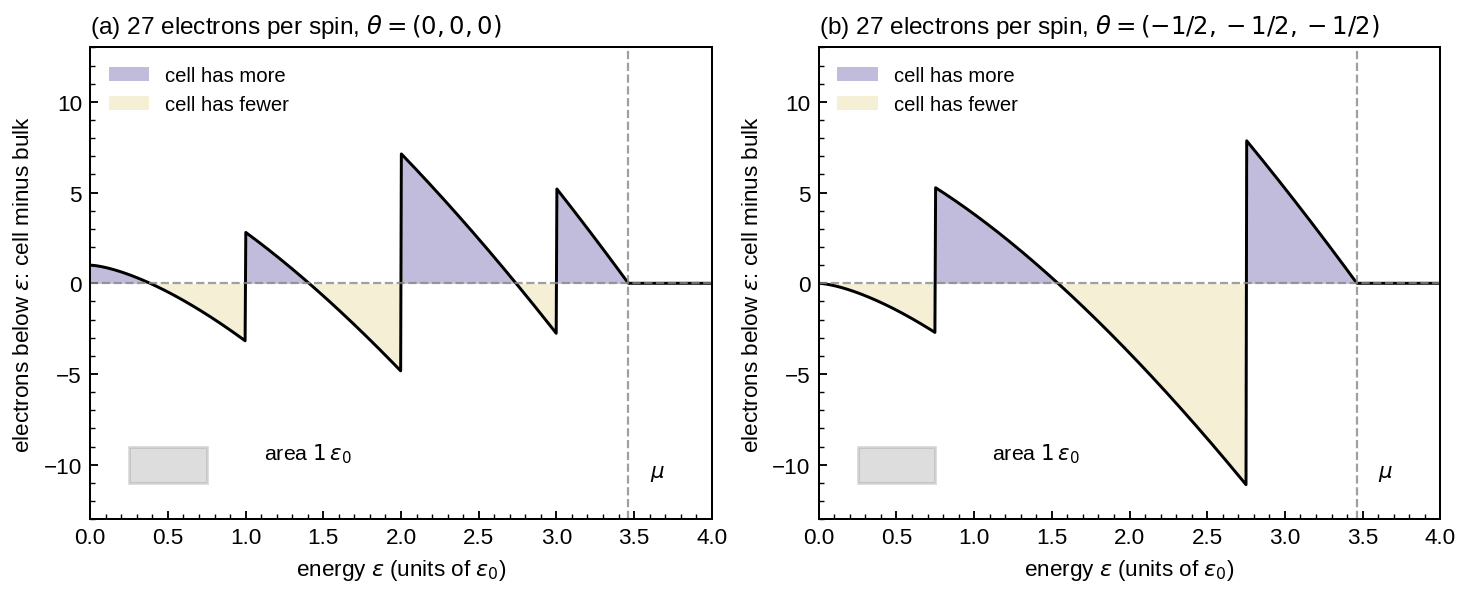

**Goal.** Find how much of the kinetic-energy error of a small cell survives when we average over boundary conditions. The model is free electrons in a cubic cell, 27 per spin. An orbital gains the phase $2\pi\theta_a$ on crossing the cell along axis $a$, and $\varepsilon_0$ is the cell's energy unit.

**Step 1: get the errors from the areas.** Lowering one electron by $\Delta\varepsilon$ makes it count as "below $\varepsilon$" over an extra stretch $\Delta\varepsilon$ of the axis. This adds exactly $\Delta\varepsilon$ to the area. Since cell and bulk hold equal numbers at $\mu$,

$$E_\text{cell}-E_\text{bulk}=-(\text{purple area}-\text{yellow area}).$$

In panel (a), treating the wedges as triangles gives roughly 4.7 purple and 2.8 yellow, so this cell lies about $2\,\varepsilon_0$ too low. Now do panel (b), with the grey rectangle as your measure. The wide yellow wedge settles the sign. Check your result by adding jump height × jump position for the two jumps, then subtracting the bulk energy, $56.11\,\varepsilon_0$.

**Step 2: decide what to run.** Set your two errors side by side. Their mean is far smaller than either, which makes averaging over $\theta$ worth the cost. But two special twists can't stand for all the others, so their mean doesn't tell us the error that survives.

**Step 3: run it.** Take evenly spaced twists with each component between $-1/2$ and $1/2$, on grids of $4^3$, $8^3$ and $16^3$ points. At each twist, fill the 27 lowest levels per spin and sum their energies. Average, subtract the bulk energy, and repeat with the grid shifted.

**Step 4: judge the result.** The converged remainder must be positive. Taken together, the filled states of all twists occupy a volume in wave-vector space that isn't quite a ball, and a ball has the lowest energy for its volume. If the mean falls below the bulk value, refine the grid or look for a bug. Stop when neither refinement nor shifting changes the remainder appreciably.